Dear colleague,

The rule that the central transition of a half-integer spin nutates at $(I+\tfrac12)\omega_1$ assumes that the pulse connects the irradiated pair of levels to no other level. When that assumption is dropped for $I=3/2$, the nutation frequency and the peak signal change at second order in the ratio of the radio-frequency amplitude to the quadrupole splitting. The pulse length at which you find the peak changes at first order.

**Premises**

Take identical, independent spins of half-integer $I\ge 3/2$, without relaxation, under a rectangular pulse of uniform amplitude. Keep the first-order, secular part of the quadrupole coupling and the co-rotating part $B_1$ of the radio-frequency field. With the carrier on the central line, the rotating-frame Hamiltonian in angular-frequency units is, up to a constant,

$$H=\tfrac12\omega_Q\left(I_z^2-\tfrac14\right)+\omega_1 I_x .\tag{1}$$

Here $\omega_1=|\gamma|B_1$, with $\gamma$ the gyromagnetic ratio, and $\omega_Q>0$ is the spacing of adjacent lines. At high temperature the deviation density matrix starts as $I_z$, up to a factor that I omit, so that $\rho(t)=e^{-iHt}I_ze^{iHt}$. The matrix elements of the drive are

$$\langle m+1|I_x|m\rangle=\tfrac12a_m,\qquad a_m=\sqrt{I(I+1)-m(m+1)} .$$

I take the signal of one resolved line to be its contribution to $-\mathrm{Tr}(\rho I_y)$ at the end of the pulse, $S_m=a_m\,\mathrm{Im}\,\rho_{m+1,m}$.

**Where the assumption enters**

In the non-selective limit we drop $\omega_Q$ during the pulse. Then $\rho=I_z\cos\omega_1t-I_y\sin\omega_1t$, and

$$S_m=\tfrac12a_m^2\sin\omega_1t .$$

Since $\sum_m a_m^2=\tfrac23I(I+1)(2I+1)$, the central line, with $a\equiv a_{-1/2}=I+\tfrac12$, carries the share $3(2I+1)/[8I(I+1)]$ of the total. For $I=3/2$ this is $2/5$.

In the selective limit we put the carrier on the line $m\leftrightarrow m+1$ and delete every element of $I_x$ except those within that pair. This deletion is the assumption. In terms of the pair's Pauli matrices, the drive becomes $\tfrac12a_m\omega_1\sigma_x$ and the initial state is $\tfrac12\sigma_z$ plus a constant, so

$$S_m=\tfrac12a_m\sin(a_m\omega_1t).$$

The central line therefore nutates at $(I+\tfrac12)\omega_1$ and reaches $1/(I+\tfrac12)$ of its non-selective maximum.

Both expressions begin as $\tfrac12a_m^2\omega_1t$. That agreement is independent of the deletion: the quadrupole term commutes with $I_z$, so $\dot\rho(0)=-\omega_1I_y$ for any $\omega_Q$. The initial slopes, and the central line's share of them, need no correction.

**The frequency**

The deleted elements that touch the central pair join $m=\pm\tfrac12$ to $m=\pm\tfrac32$ across a gap $\omega_Q$. Their size is $b\omega_1/2$, with $b^2=a^2-1$. Define $\epsilon=\omega_1/\omega_Q$ and take $a\epsilon\ll1$.

Hamiltonian (1) is unchanged by $m\to-m$, so it does not mix the even and odd combinations $|k,\pm\rangle=(|k\rangle\pm|{-k}\rangle)/\sqrt2$, with $k>0$. The states $|\tfrac12,\pm\rangle$ have diagonal energies $\pm a\omega_1/2$, whose difference is the selective nutation frequency. Second-order perturbation theory in the restored elements gives

$$E_\pm\simeq\pm\frac{a\omega_1}{2}-\frac{b^2\omega_1^2/4}{\omega_Q\mp a\omega_1/2}.$$

The leading shift, $-b^2\omega_1^2/4\omega_Q$, is common to both states and cancels in their difference. The unequal denominators leave

$$\Omega=E_+-E_-\simeq a\omega_1\left[1-\frac{a^2-1}{4}\,\epsilon^2\right].\tag{2}$$

The nutation is slower than the selective rule predicts, by the fraction $3\epsilon^2/4$ for $I=3/2$.

**The signal for spin 3/2**

For $I=3/2$ the two blocks, in the bases $|\tfrac12,\pm\rangle$, $|\tfrac32,\pm\rangle$, are

$$H_\pm=\begin{pmatrix}\pm\omega_1&\tfrac{\sqrt3}{2}\omega_1\\ \tfrac{\sqrt3}{2}\omega_1&\omega_Q\end{pmatrix}.$$

Each has a lower eigenvalue $(\omega_Q\pm\omega_1-D_\pm)/2$ with eigenvector $(c_\pm,-s_\pm)$, and an upper eigenvalue $(\omega_Q\pm\omega_1+D_\pm)/2$ with eigenvector $(s_\pm,c_\pm)$. Here $c_\pm=\cos\theta_\pm$, $s_\pm=\sin\theta_\pm$ and, for $\epsilon<1$,

$$D_\pm=\omega_Q\sqrt{1\mp2\epsilon+4\epsilon^2},\qquad \theta_\pm=\tfrac12\arctan\frac{\sqrt3\,\epsilon}{1\mp\epsilon}.$$

The operator $I_z$ connects the blocks through $Z=\mathrm{diag}(\tfrac12,\tfrac32)$. The central signal is then $S=-2\,\mathrm{Im}\,[e^{-iH_+t}Ze^{iH_-t}]_{11}$, the index 1 denoting $k=\tfrac12$. Inserting the eigenvectors gives

$$S=A_0\sin\Omega t+A_1\sin\Omega't+A_+\sin(\omega_1+D)t+A_-\sin(\omega_1-D)t,\tag{3}$$

with the frequencies

$$\Omega=\omega_1+\tfrac12(D_--D_+),\qquad \Omega'=2\omega_1-\Omega,\qquad D=\tfrac12(D_++D_-)$$

and the amplitudes

$$A_0=c_+c_-(c_+c_-+3s_+s_-),\qquad A_1=s_+s_-(s_+s_-+3c_+c_-),$$

$$A_\pm=s_\pm c_\mp\,(s_\pm c_\mp-3c_\pm s_\mp).$$

For small $\epsilon$ we have $s_\pm\simeq\sqrt3\,\epsilon/2$, $\Omega'\simeq\tfrac32\epsilon^2\omega_1$ and $D\simeq\omega_Q(1+\tfrac32\epsilon^2)$, while $\Omega$ reduces to (2). Expanding the amplitudes yields

$$S=\left(1+\tfrac34\epsilon^2\right)\sin\Omega t+\tfrac94\epsilon^2\sin\Omega't-3\epsilon^2\sin\omega_1t\,\cos Dt+O(\epsilon^3).\tag{4}$$

In these units the selective maximum is 1 and the non-selective maximum is 2. The term in $\cos Dt$ puts a ripple near the frequency $\omega_Q$ on your nutation curve.

**The first maximum**

The selective rule places the maximum at $t_0=\pi/4\omega_1$. The ripple has a slope of order $\epsilon\omega_1$, and the slope of the main term falls to that order within a time of order $1/\omega_Q$ of $t_0$. We therefore set $x=\omega_Q(t-t_0)$ and $\phi=\omega_Qt_0=\pi/4\epsilon$.

For $x$ of order one, $\sin\Omega t=1-2\epsilon^2x^2+O(\epsilon^3)$, and the term in $\Omega'$ is of order $\epsilon^4$. In the ripple we may put $\sin\omega_1t=1/\sqrt2$ and $Dt=\phi+x$. Equation (4) becomes

$$S=1+\epsilon^2\left[\frac34-2x^2-\frac{3}{\sqrt2}\cos(\phi+x)\right]+O(\epsilon^3).\tag{5}$$

The curvature of the crest and the ripple both carry the factor $\epsilon^2$, which drops out of the condition for the maximum:

$$x_*=\frac{3}{4\sqrt2}\,\sin(\phi+x_*).$$

This equation has a single root, because the prefactor is less than 1, and the root has the sign of $\sin\phi$. To leading order the maximum moves to a time $t_*$ given by

$$\frac{t_*-t_0}{t_0}=\frac{4\epsilon}{\pi}\,x_*,\qquad \left|\frac{t_*-t_0}{t_0}\right|\le\frac{3\epsilon}{\sqrt2\,\pi}.\tag{6}$$

The shift is of first order in $\epsilon$, and it alternates in sign as you vary the amplitude. The height of the maximum follows from (5) at $x=x_*$ and differs from 1 at second order.

**Size in a strained layer**

Take as a model a uniformly strained semiconductor layer whose spin-3/2 nuclei all see the same axial field gradient, with its axis along the static field. In terms of the coupling constant $C_Q$, the quadrupole term is $2\pi C_Q[3I_z^2-I(I+1)]/[4I(2I-1)]$, so that $\omega_Q=\pi C_Q$. I assume $C_Q$ = 200 kHz, which puts the satellites 100 kHz from the central line. The numbers below belong to this model.

The table gives departures from the selective rule in percent. The rows marked "full" come from (3) and its frequency $\Omega$ without expansion.

| $\omega_1/2\pi$ | 2 kHz | 10 kHz | 20 kHz |
|---|---|---|---|
| $\epsilon$ | 0.0200 | 0.100 | 0.200 |
| Frequency, from (2) | −0.0300 | −0.750 | −3 |
| Frequency, full | −0.0300 | −0.741 | −2.85 |
| Peak height, from (5) | 0.0508 | 1.27 | 9.80 |
| Peak height, full | 0.0552 | 1.76 | 5.67 |
| Peak time, from (6) | 1.20 | 6.01 | −6.73 |
| Peak time, full | 1.22 | 6.39 | −5.62 |

At 10 kHz the maximum is 0.509 of the non-selective one instead of $1/2$, and it comes at 13.3 µs instead of 12.5 µs. If you calibrate the field from that pulse length, as $\omega_1=\pi/4t_*$, your value is too low by 6.0 %. If you extract the frequency of the main component and use $\omega_1=\Omega/2$, it is too low by 0.74 %, an error more than five times smaller.

The peak time swings between early and late as you raise the amplitude, and the swings widen roughly as the linear bound in (6), while the frequency falls smoothly and only quadratically. The figure shows both departures from the selective rule against $\omega_1/2\pi$, with $\omega_Q/2\pi$ held at 100 kHz. The leading-order shift (6) follows the full result closely for weak drive and departs from it as $\epsilon$ grows.

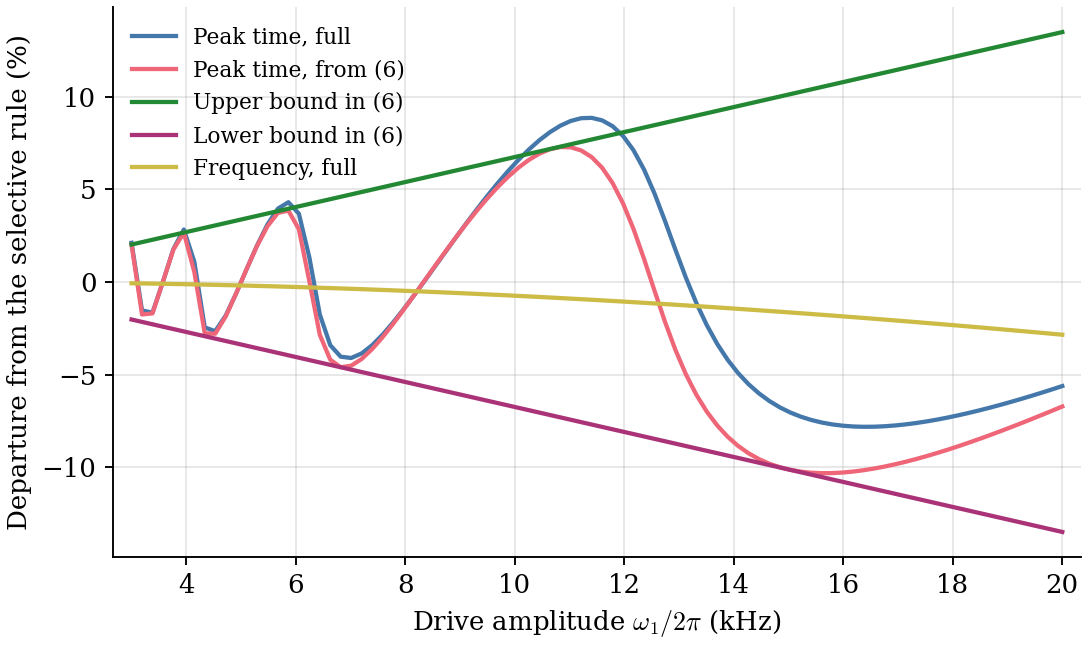

For a calibration good to 1 % in this layer, the leading-order bound in (6) covers the peak-time method up to $\omega_1/2\pi$ = 1.5 kHz, whereas (2) lets you use the frequency method up to 12 kHz.